# Self-heating and cooling time of a resist film on a heat sink

I measure $z$ upward from the resist–silicon interface; the film fills $0<z<h$. The temperature rise $\theta(z,t)$ is counted from the uniform temperature before exposure. The film has thermal conductivity $k$, heat capacity per volume $C$ and diffusivity $\kappa=k/C$, all constant. While the beam is on, it releases heat at the uniform power density $g$ (power per volume).

My premises are these:

- heat in the film flows along $z$;
- the top surface is insulated;
- temperature and heat flux are continuous at the interface;
- heat released by the electrons inside the silicon is left out. The equations are linear, so that heat would add its own contribution to the one computed here.

In Problems 1 to 4 the substrate is isothermal, $\theta(0,t)=0$. Problem 5 replaces this premise by a silicon half-space of finite conductivity.

## Problem 1: the steady rise

The beam stays on until the temperature no longer changes. Find the profile $\theta_s(z)$ and the rise $\Delta$ of the top surface.

**Solution.** I balance the heat above a plane at height $z$. The layer between $z$ and $h$ releases $g(h-z)$ per unit area and time. None of it leaves through the top, so all of it crosses the plane downward:

$$k\,\frac{d\theta_s}{dz}=g(h-z).$$

Integrating from the base, where $\theta_s=0$, gives

$$\theta_s(z)=\frac{g}{k}\left(hz-\frac{z^2}{2}\right),\qquad \Delta=\theta_s(h)=\frac{gh^2}{2k}.$$

The factor $1/2$ comes from the flux, which grows linearly from zero at the top to $gh$ at the base. If the whole flux $gh$ had to cross the full thickness, the rise would be $gh^2/k$, twice as large.

## Problem 2: the slowest mode

The beam is off. Find the solutions that keep their shape while they decay, and the decay time of the slowest one.

**Solution.** With $g=0$ the film obeys $\partial_t\theta=\kappa\,\partial_z^2\theta$. I insert $\theta=Z(z)\,e^{-\gamma t}$:

$$\kappa Z''=-\gamma Z,\qquad Z(0)=0,\qquad Z'(h)=0.$$

Multiplying by $Z$ and integrating by parts, with vanishing boundary terms, gives

$$\gamma\int_0^h Z^2\,dz=\kappa\int_0^h Z'^2\,dz.$$

The right side is positive, because a constant $Z$ with $Z(0)=0$ would vanish. So $\gamma>0$, and I may write $\gamma=\kappa q^2$ with $q>0$. The base condition selects $Z=\sin qz$, and the insulated top requires $\cos qh=0$. Hence

$$q_n=\frac{(2n+1)\pi}{2h},\qquad \gamma_n=\kappa q_n^2,\qquad n=0,1,2,\dots$$

The smallest rate belongs to $n=0$, a quarter of a sine wave across the film. I define $\tau$ as the time in which its amplitude falls by the factor $e$:

$$\tau=\frac{1}{\gamma_0}=\frac{4h^2}{\pi^2\kappa}.$$

The other rates are $\gamma_n=(2n+1)^2/\tau$, so the next mode decays nine times as fast.

## Problem 3: how the top surface cools

The beam is switched off at $t=0$, after the steady state of Problem 1 has been reached. What fraction $\varphi(t)$ of the rise $\Delta$ is left at the top?

**Solution.** The modes are the eigenfunctions of a regular Sturm–Liouville problem. They are therefore orthogonal and complete, and each has $\int_0^h\sin^2 q_nz\,dz=h/2$. I expand $\theta_s=\sum_n b_n\sin q_nz$ with

$$b_n=\frac{2}{h}\int_0^h\theta_s\sin q_nz\,dz.$$

Two integrations by parts move the derivatives onto $\theta_s$. The boundary terms vanish because $\theta_s(0)=0$, $\theta_s'(h)=0$ and $\cos q_nh=0$. With $\theta_s''=-g/k$ this leaves

$$b_n=\frac{2}{h}\,\frac{g}{kq_n^2}\int_0^h\sin q_nz\,dz=\frac{2g}{khq_n^3}=\frac{16\,gh^2}{\pi^3k\,(2n+1)^3}.$$

At the top $\sin q_nh=(-1)^n$. Dividing by $\Delta$, I obtain

$$\varphi(t)=\frac{32}{\pi^3}\sum_{n=0}^{\infty}\frac{(-1)^n}{(2n+1)^3}\,e^{-(2n+1)^2t/\tau}.$$

At $t=0$ the sum equals $\pi^3/32$, so $\varphi(0)=1$ as required.

The terms alternate in sign and shrink in size. The sum therefore lies below its first term, and misses it by less than the size of the second:

$$0<\frac{32}{\pi^3}e^{-t/\tau}-\varphi(t)<\frac{32}{27\pi^3}e^{-9t/\tau}.$$

At $t=\tau$ the full sum gives $\varphi=$ 0.3797, compared with $e^{-1}=$ 0.3679. The top surface is thus slightly warmer than a bare factor $e^{-1}$ suggests. The time $\tau$ describes the amplitude of the slowest mode, and the prefactor $32/\pi^3=$ 1.032 describes how strongly that mode is present at the top.

## Problem 4: warming up, and a link between rise and time

The film starts cold and the beam is switched on at $t=0$. Find the top rise, a time after which it is within a fraction $f<1$ of $\Delta$, and a relation between $\Delta$ and $\tau$.

**Solution.** Let $\theta_c(z,t)$ be the cooling solution of Problem 3. The difference $\theta_s-\theta_c$ vanishes at $t=0$, satisfies both boundary conditions and obeys the heat equation with source $g$. It is therefore the warming solution, and its value at the top is

$$\theta(h,t)=\Delta\,[1-\varphi(t)].$$

The missing fraction is $\varphi(t)$, which lies below $(32/\pi^3)e^{-t/\tau}$. It has dropped below $f$ by the time

$$t_f=\tau\ln\frac{32}{\pi^3f}.$$

For the link I eliminate $h^2$. From Problem 2, $h^2=\pi^2\kappa\tau/4$. Inserting this into $\Delta$ and using $\kappa/k=1/C$ gives

$$\Delta=\frac{\pi^2}{8}\,\frac{g}{C}\,\tau.$$

Here $g/C$ is the rate at which the film would warm without any heat loss. The steady rise is what this rate would produce in the time $\pi^2\tau/8$. At fixed $g$ and $C$, a change of thickness or conductivity changes $\Delta$ and $\tau$ by the same factor.

## Problem 5: what a real sink adds

The beam heats the film over a disc of radius $a$. Below it lies a half-space of silicon with conductivity $k_s$, cold far away and insulated outside the disc. Find the steady rise $\delta$ of the interface at the disc centre, and bound its effect on the cooling of the top there.

**Solution.** In the steady state each column of the film delivers the flux $gh$ to the silicon, whatever the base temperature is. A point source of power $P$ on the insulated surface sends its heat through hemispheres of area $2\pi r^2$, which gives the rise $P/(2\pi k_sr)$. I sum over the disc for a point at depth $s$ on the axis:

$$\theta_{\rm Si}(s)=\int_0^a\frac{gh\,2\pi r\,dr}{2\pi k_s\sqrt{r^2+s^2}}=\frac{gh}{k_s}\left(\sqrt{a^2+s^2}-s\right).$$

Its slope at $s=0$ is $-gh/k_s$, which returns the imposed flux. At the interface

$$\delta=\frac{gha}{k_s},\qquad \frac{\delta}{\Delta}=\frac{2ka}{k_sh}.$$

The steady top rise at the centre is $\Delta+\delta$.

Now I switch the beam off. At that moment $\partial_t\theta$ is $-g/C$ in the film and zero in the silicon. This derivative obeys the same source-free heat equations as $\theta$, so by the maximum principle it never becomes positive. The base temperature at the centre thus falls from $\delta$ and stays between $0$ and $\delta$.

Let $u$ be the temperature of the central column minus the isothermal solution of Problem 3. It starts at the uniform value $\delta$, its base value stays between $0$ and $\delta$, and its top is insulated. The maximum principle, applied to the column, gives

$$0\le u\le\delta.$$

The top of the central column therefore follows $\Delta\,\varphi(t)$ from above, with a deviation of at most $\delta$. The sink is good in this sense when $2ka\ll k_sh$.

## Problem 6: a 100 nm PMMA-type resist on silicon

A disc of radius 1 µm is exposed at a current density of 20 A/cm² to a dose of 1 C/m². Find the rise of the top surface and the cooling time.

**Solution.** I represent the PMMA by a model resist with an assumed conductivity $k=$ 0.2 W/(m K) and an assumed heat capacity $C=$ 1.7 J/(cm³ K). The electrons cross the film along its normal, and each releases an assumed energy $S=$ 0.5 eV per nm of path as heat. For silicon I take $k_s=$ 130 W/(m K) (compiled value, Ioffe Institute, temperature not stated).

**Power density.** Per unit area and time $J/e$ electrons cross the film, where $J$ is the current density and $e$ the elementary charge. Hence

$$g=\frac{JS}{e},$$

which is 1.00 × 10¹⁴ W/m³.

**Rise and cooling time.** The diffusivity is $\kappa=k/C=$ 1.18 × 10⁻⁷ m²/s. The results of Problems 1 and 2 give

| Quantity | Formula | Value |
|---|---|---|
| top-surface rise $\Delta$ | $gh^2/(2k)$ | 2.50 K |
| slowest decay time $\tau$ | $4h^2/(\pi^2\kappa)$ | 34.4 ns |
| interface rise $\delta$ | $gha/k_s$ | 0.0769 K |

**Is the steady rise reached?** The shot lasts dose over current density, 5 µs. On an isothermal substrate the top is within 1 percent of $\Delta$ after $t_f=$ 160 ns. The shot is longer than this, so $\Delta$ is the relevant rise.

**Is the silicon a good sink?** The ratio $\delta/\Delta$ is 3.08 percent. By Problem 5, after switch-off from the steady state the top at the disc centre stays within 0.0769 K of the isothermal cooling curve.

**Thickness.** At the same $g$, $k$ and $C$, a film twice as thick has four times the rise and four times the decay time: 10 K and 138 ns.

The time $t$ after switch-off is varied in the plot of the top rise $\Delta\,\varphi(t)$ for three thicknesses $h$ on an isothermal substrate, with $g=$ 1.00 × 10¹⁴ W/m³, $k=$ 0.2 W/(m K) and $C=$ 1.7 J/(cm³ K) held fixed. All three curves start with the same slope $-g/C$, but the thicker film starts hotter and takes longer to cool.

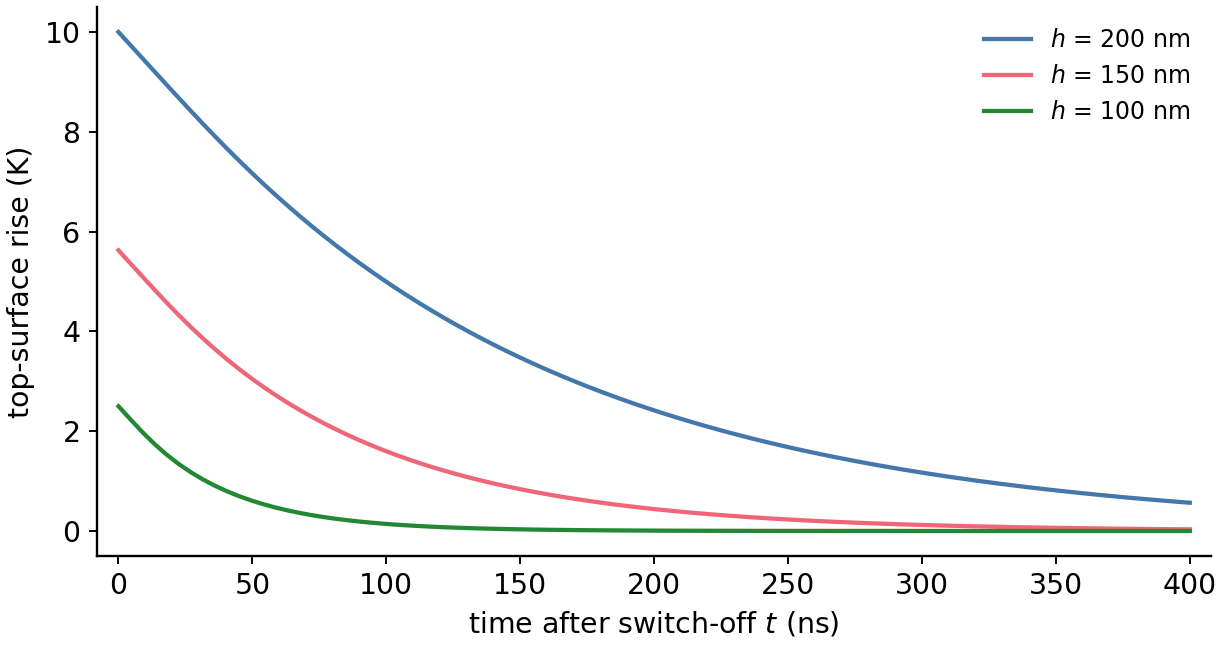

These values belong to the model resist with its assumed $k$, $C$ and $S$. For any uniformly heated film that meets the premises above, on an isothermal substrate,

$$\boxed{\Delta=\frac{gh^2}{2k},\qquad \tau=\frac{4h^2}{\pi^2\kappa}}$$